## Appendix: Angular spread of ions behind a collisionless sheath

The surface is the plane normal to $z$, and ions move toward it in the direction $+z$. The sheath is laterally uniform, its electric field points along $z$ and depends on $z$ and time $t$, and there is no magnetic field. Ions of mass $M$ cross the sheath without collisions and without turning back. The quantity $E=Mv_z^2/2$ is the kinetic energy of the *normal* motion on arrival, $k$ is Boltzmann's constant, and $T_i$ is the transverse ion temperature at the sheath edge. The polar angle $\theta$ is measured from the surface normal and is in radians in all formulas. Fluxes count ions per unit area of the surface, not per unit area perpendicular to the ion's path. The ratio

$$a=\frac{E}{kT_i}$$

appears throughout.

### Problem 1. What the sheath leaves unchanged

At the sheath edge the velocity distribution is a product of some distribution of $v_z>0$ and a Maxwellian in $v_x,v_y$ of temperature $T_i$. The Maxwellian is the same at all times. Find the distribution of the transverse velocity among ions that arrive with a given $E$, and the mean transverse energy.

**Solution.** The force has no $x$ or $y$ component, so

$$M\frac{dv_x}{dt}=0,\qquad M\frac{dv_y}{dt}=0 .$$

Each ion keeps its transverse velocity. Its motion along $z$ obeys an equation that contains neither $v_x$ nor $v_y$. The arrival time and the arrival energy $E$ are therefore fixed by the entry time and the entry value of $v_z$.

The flux through the edge weights the distribution by $v_z$. Because the distribution is a product, this weight leaves the transverse factor as it was. Selecting ions by $E$ selects entry times and entry values of $v_z$, which again leaves the transverse factor unchanged. Sideways drift during the crossing has no effect on the flux, since the sheath is laterally uniform. The fraction of the arriving ions in $dv_x\,dv_y$ is thus

$$\frac{M}{2\pi kT_i}\exp\!\left(-\frac{Mv_\perp^2}{2kT_i}\right)dv_x\,dv_y,\qquad v_\perp^2=v_x^2+v_y^2 .$$

With $\varepsilon=Mv_\perp^2/2$ and $dv_x\,dv_y\to 2\pi v_\perp dv_\perp=2\pi\,d\varepsilon/M$, the transverse energy has the density

$$p(\varepsilon)=\frac{1}{kT_i}\,e^{-\varepsilon/kT_i},\qquad \langle\varepsilon\rangle=kT_i .$$

The mean is $kT_i$ because each of the two transverse directions contributes $kT_i/2$.

### Problem 2. From transverse velocity to angle

Let $\Gamma$ be the flux of ions that arrive with normal energy $E$. Find their flux per unit solid angle, $J(\theta)$, without assuming small angles. Find also the fraction that arrives at angles larger than $\theta$.

**Solution.** The arrival angle satisfies $\tan\theta=v_\perp/v_z$, hence

$$\tan^2\theta=\frac{\varepsilon}{E}.$$

At fixed $v_z$ the element of transverse velocity space, with azimuth $\varphi$, is

$$v_\perp\,dv_\perp\,d\varphi=v_z^2\tan\theta\,\sec^2\theta\,d\theta\,d\varphi=v_z^2\sec^3\theta\,d\Omega,\qquad d\Omega=\sin\theta\,d\theta\,d\varphi .$$

Inserting this in the result of Problem 1 and using $Mv_z^2/(2kT_i)=a$ gives

$$J(\theta)=\Gamma\,\frac{a}{\pi}\,\sec^3\theta\;e^{-a\tan^2\theta}.$$

The fraction beyond $\theta$ is the probability that $\varepsilon>E\tan^2\theta$:

$$Q(\theta)=e^{-a\tan^2\theta}.$$

The factor $\sec^3\theta$ grows with angle while the exponential falls. Their balance follows from

$$\frac{d\ln J}{d\theta}=\tan\theta\,\left(3-2a\sec^2\theta\right).$$

For $a>3/2$ the bracket is negative at every angle between the normal and grazing incidence, so $J$ has its maximum at $\theta=0$ and falls steadily from there.

### Problem 3. The limit of high arrival energy

For $E\gg kT_i$, find the shape of $J(\theta)$, the mean square angle and the full width at half maximum (FWHM). Bound the error of the mean square angle.

**Solution.** Write $\theta=s/\sqrt a$ and let $a$ grow at fixed $s$. Then $a\tan^2\theta\to s^2$ and $\sec^3\theta\to1$, so that

$$J(\theta)\simeq\Gamma\,\frac{E}{\pi kT_i}\exp\!\left(-\frac{E\theta^2}{kT_i}\right).$$

From Problem 2, $\langle\tan^2\theta\rangle=\langle\varepsilon\rangle/E=kT_i/E$ holds for any $a$. To pass to $\theta$ itself, put $q=\tan\theta\ge0$. Integrating $1-q^2\le1/(1+q^2)\le1$ from zero gives

$$q-\tfrac13q^3\le\arctan q\le q .$$

For $q^2\le3$ the left side is not negative, and squaring gives $\arctan^2q\ge q^2-\tfrac23q^4$. For $q^2>3$ this last inequality also holds, since its right side is negative. Averaging with $\langle q^2\rangle=1/a$ and $\langle q^4\rangle=2/a^2$ yields

$$\frac{kT_i}{E}\left(1-\frac{4kT_i}{3E}\right)\le\langle\theta^2\rangle\le\frac{kT_i}{E}.$$

The mean square angle therefore tends to

$$\langle\theta^2\rangle\simeq\frac{kT_i}{E}.$$

The Gaussian falls to one half at $\theta_{1/2}^2=\ln2\;kT_i/E$. A cut through the normal meets this level on both sides, and the full width is

$$\Delta\theta_{\rm FWHM}=2\sqrt{\frac{\ln2\;kT_i}{E}} .$$

Two other measures of the same beam must be kept apart from this one. The angle projected on one plane, $v_x/v_z$, has variance $kT_i/(2E)$, half of $\langle\theta^2\rangle$. The flux per unit polar angle, $2\pi\theta J(\theta)$, vanishes at the normal and peaks at $\theta=\sqrt{kT_i/(2E)}$.

All these widths scale as $E^{-1/2}$. Halving the angular width at fixed $T_i$ takes four times the arrival energy. The ion mass has cancelled.

### Problem 4. A bimodal energy distribution

In an rf sheath let the arrival energy be

$$E=\bar E+\Delta\sin\phi,\qquad 0<\Delta<\bar E,$$

with arriving ions spread evenly over the phase $\phi$. Locate the energy peaks, compare their angular widths, and find the angular distribution of all ions together for $E\gg kT_i$.

**Solution.** Each energy between the extremes occurs at two phases per cycle, and $|dE/d\phi|=\Delta|\cos\phi|$. The energy density is therefore

$$\frac{2}{2\pi\,\Delta|\cos\phi|}=\frac{1}{\pi\sqrt{\Delta^2-(E-\bar E)^2}} .$$

It is smallest at $\bar E$ and diverges at $E_\pm=\bar E\pm\Delta$, which are the two peaks. Problem 3 applied at each peak energy gives

$$\frac{\Delta\theta_{\rm FWHM}(E_-)}{\Delta\theta_{\rm FWHM}(E_+)}=\sqrt{\frac{E_+}{E_-}}>1 .$$

The low-energy peak is the broader one in angle.

For all ions together, $\langle\tan^2\theta\rangle=kT_i\langle1/E\rangle$. With $t=\tan(\phi/2)$,

$$\left\langle\frac1E\right\rangle=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2\,dt}{\bar E t^2+2\Delta t+\bar E}=\frac{1}{\sqrt{\bar E^2-\Delta^2}},$$

and therefore

$$\langle\tan^2\theta\rangle=\frac{kT_i}{\sqrt{E_+E_-}} .$$

The geometric mean of the peak energies takes the place of $E$. It is smaller than $\bar E$, so the modulation raises the mean square spread.

The FWHM needs a separate calculation, because a sum of Gaussians of different widths is not a Gaussian. With $z=\bar E\theta^2/kT_i$ and $\delta=\Delta/\bar E$, the phase average of $E\,e^{-E\theta^2/kT_i}$ follows from

$$\frac1{2\pi}\int_0^{2\pi}e^{-z(1+\delta\sin\phi)}d\phi=e^{-z}I_0(\delta z)$$

by differentiation with respect to $z$. Here $I_0$ and $I_1$ are modified Bessel functions, with $I_0'=I_1$. The result is

$$\frac{J(\theta)}{J(0)}=e^{-z}\left[I_0(\delta z)-\delta I_1(\delta z)\right].$$

If $z_{1/2}$ is the root at which this ratio equals one half, the full width is $2\sqrt{z_{1/2}\,kT_i/\bar E}$. For $\delta\to0$ the root is $\ln2$, as in Problem 3.

### Problem 5. Passage through a cylindrical hole

A vertical cylindrical hole has diameter $D$, depth $H$ and aspect ratio $\Lambda=H/D$. Ions of one normal energy $E$ enter its opening uniformly. Inside there are no collisions and no electric field, so charging of the walls is left out. An ion that touches the sidewall is removed from the count. Find the fraction $F$ of entering ions that reach the floor directly, and the flux at the centre of the floor relative to that on an open surface.

**Solution.** An ion at angle $\theta$ moves sideways by $H\tan\theta$ on its way down. Let $x=H\tan\theta/D=\Lambda\tan\theta$. A straight path that starts inside the opening and ends inside the floor stays inside the cylinder, because the cylinder is convex. For a given displacement, the successful fraction is thus the overlap of two equal circles shifted by $xD$, divided by the area of one circle. The overlap consists of two equal circular segments, so

$$G(x)=\frac4\pi\int_x^1\sqrt{1-y^2}\,dy\quad(x\le1),\qquad G(x)=0\quad(x>1).$$

From Problem 2, the probability that $x<y$ is $1-e^{-ay^2/\Lambda^2}$. Averaging $G$ and exchanging the order of integration gives

$$F=\frac4\pi\int_0^1\sqrt{1-y^2}\left(1-e^{-2uy^2}\right)dy,\qquad u=\frac{a}{2\Lambda^2}=\frac{E}{2\Lambda^2kT_i}.$$

The first term integrates to 1. In the second, put $y=\sin\alpha$ and use $\cos^2\alpha=(1+\cos2\alpha)/2$ and $2\sin^2\alpha=1-\cos2\alpha$. The integral representations of $I_0$ and $I_1$ then give the fraction $S=1-F$ that meets the sidewall:

$$S=e^{-u}\left[I_0(u)+I_1(u)\right].$$

The integral form shows that $S$ falls as $u$ rises, hence as $E$ rises at fixed $\Lambda$ and $T_i$. Replacing $\sqrt{1-y^2}$ by 1 and extending the integral to infinity can enlarge $S$ but not reduce it. This yields the bound

$$S\le\frac{2}{\sqrt{2\pi u}}=2\Lambda\sqrt{\frac{kT_i}{\pi E}} .$$

An ion that lands at the centre of the floor must have entered within $D/2$ of the axis, which requires $\tan\theta<1/(2\Lambda)$. The relative flux there is

$$F_{\rm c}=1-e^{-a/(4\Lambda^2)} .$$

### Problem 6. CF$_3^+$ ions and a contact hole in SiO$_2$

CF$_3^+$ ions reach an SiO$_2$ surface with a normal energy of 1000 eV and $kT_i=$ 0.2 eV. The contact hole has an assumed diameter of 100 nm and an assumed depth of 2000 nm.

(a) Find the angular spread on arrival.

(b) Let the energy oscillate about the same mean as in Problem 4, with an assumed amplitude $\Delta=$ 400 eV. Find the widths at the two peaks and for all ions together.

(c) Find the fraction of ions that meet the sidewall before they reach the floor, under the premises of Problem 5.

**Solution to (a).** The energy ratio is $a=$ 5000. With an ion mass of 69.005 amu, the normal speed is $\sqrt{2E/M}=$ 5.29 × 10⁴ m/s and the root-mean-square transverse speed is $\sqrt{2kT_i/M}=$ 748 m/s. Their ratio gives the root-mean-square angle,

$$\sqrt{\langle\theta^2\rangle}\simeq\sqrt{\frac{kT_i}{E}},$$

which is 0.0141 rad, or 0.810°. The full width at half maximum is

$$\Delta\theta_{\rm FWHM}=2\sqrt{\frac{\ln2\;kT_i}{E}},$$

which is 0.0235 rad, or 1.35°. Solving $J(\theta)=J(0)/2$ with the complete formula of Problem 2 changes this width by a fraction of 1.0 × 10⁻⁴.

**Solution to (b).** The peaks lie at 600 eV and 1400 eV. Problem 3 gives an FWHM of 1.74° at the lower peak and 1.14° at the upper one, a ratio of 1.53.

For all ions together, the root-mean-square value of $\tan\theta$ is 0.0148, against 0.0141 without modulation. The half-maximum condition has the root $z_{1/2}=$ 0.657, which corresponds to an FWHM of 1.31°. The modulation thus increases the root-mean-square spread and reduces the FWHM.

**Solution to (c).** The aspect ratio is $\Lambda=$ 20.0. Over the depth of the hole, the root-mean-square sideways displacement is $H\sqrt{kT_i/E}=$ 28.3 nm, to be compared with a hole radius of 50.0 nm. Applying Problem 5 at the mean energy and at the two peak energies gives the following table.

| Normal energy (eV) | FWHM (degrees) | Sidewall fraction $S$ | Relative flux at floor centre $F_{\rm c}$ |
|---|---|---|---|
| 600 | 1.74 | 0.397 | 0.847 |
| 1000 | 1.35 | 0.313 | 0.956 |
| 1400 | 1.14 | 0.266 | 0.987 |

At the mean energy the bound $2\Lambda\sqrt{kT_i/(\pi E)}$ equals 0.319, close above the value 0.313 in the table. The centre of the floor loses a smaller share of its flux than the floor as a whole, for which the remaining fraction is $F=$ 0.687.

The bound can be turned into a condition on the geometry. A sidewall fraction no larger than $S_0$ is guaranteed if

$$\Lambda\le\frac{S_0}{2}\sqrt{\frac{\pi E}{kT_i}} .$$

For a chosen limit $S_0=$ 10 percent and the ions of part (a), this gives an aspect ratio of 6.27. Since the permitted ratio grows as $\sqrt{E/T_i}$, doubling it at the same $S_0$ takes four times the energy or a quarter of the transverse temperature.

The bound lies close above the sidewall fraction $S$ at small aspect ratios and pulls away from it as the hole becomes deeper relative to its diameter, so the condition is increasingly cautious for larger $S_0$. Both quantities are plotted against $\Lambda$ at fixed $E=$ 1000 eV and $kT_i=$ 0.2 eV, and the vertical line marks the contact hole with $\Lambda=$ 20.0.

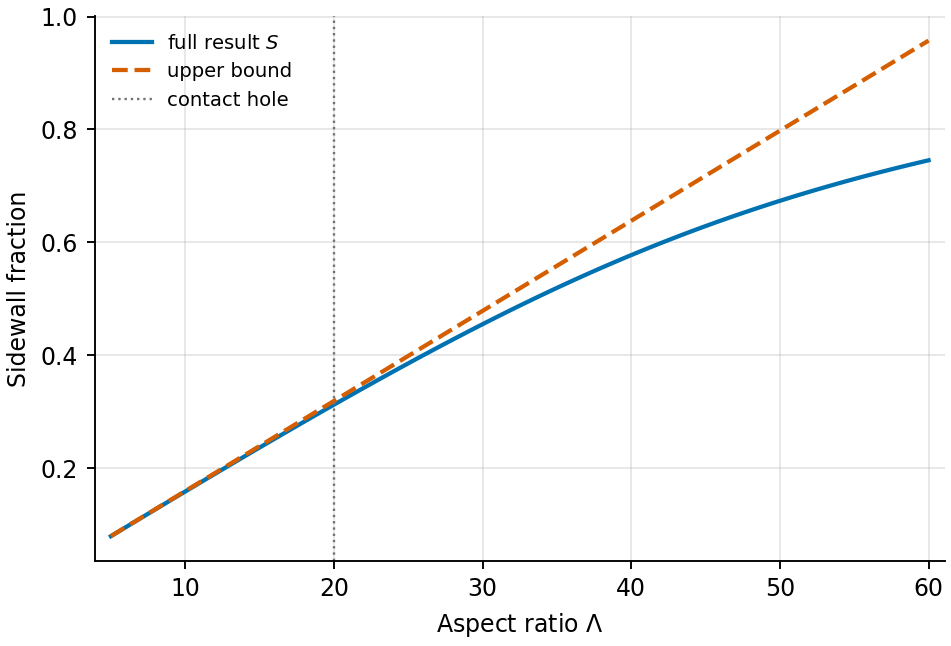

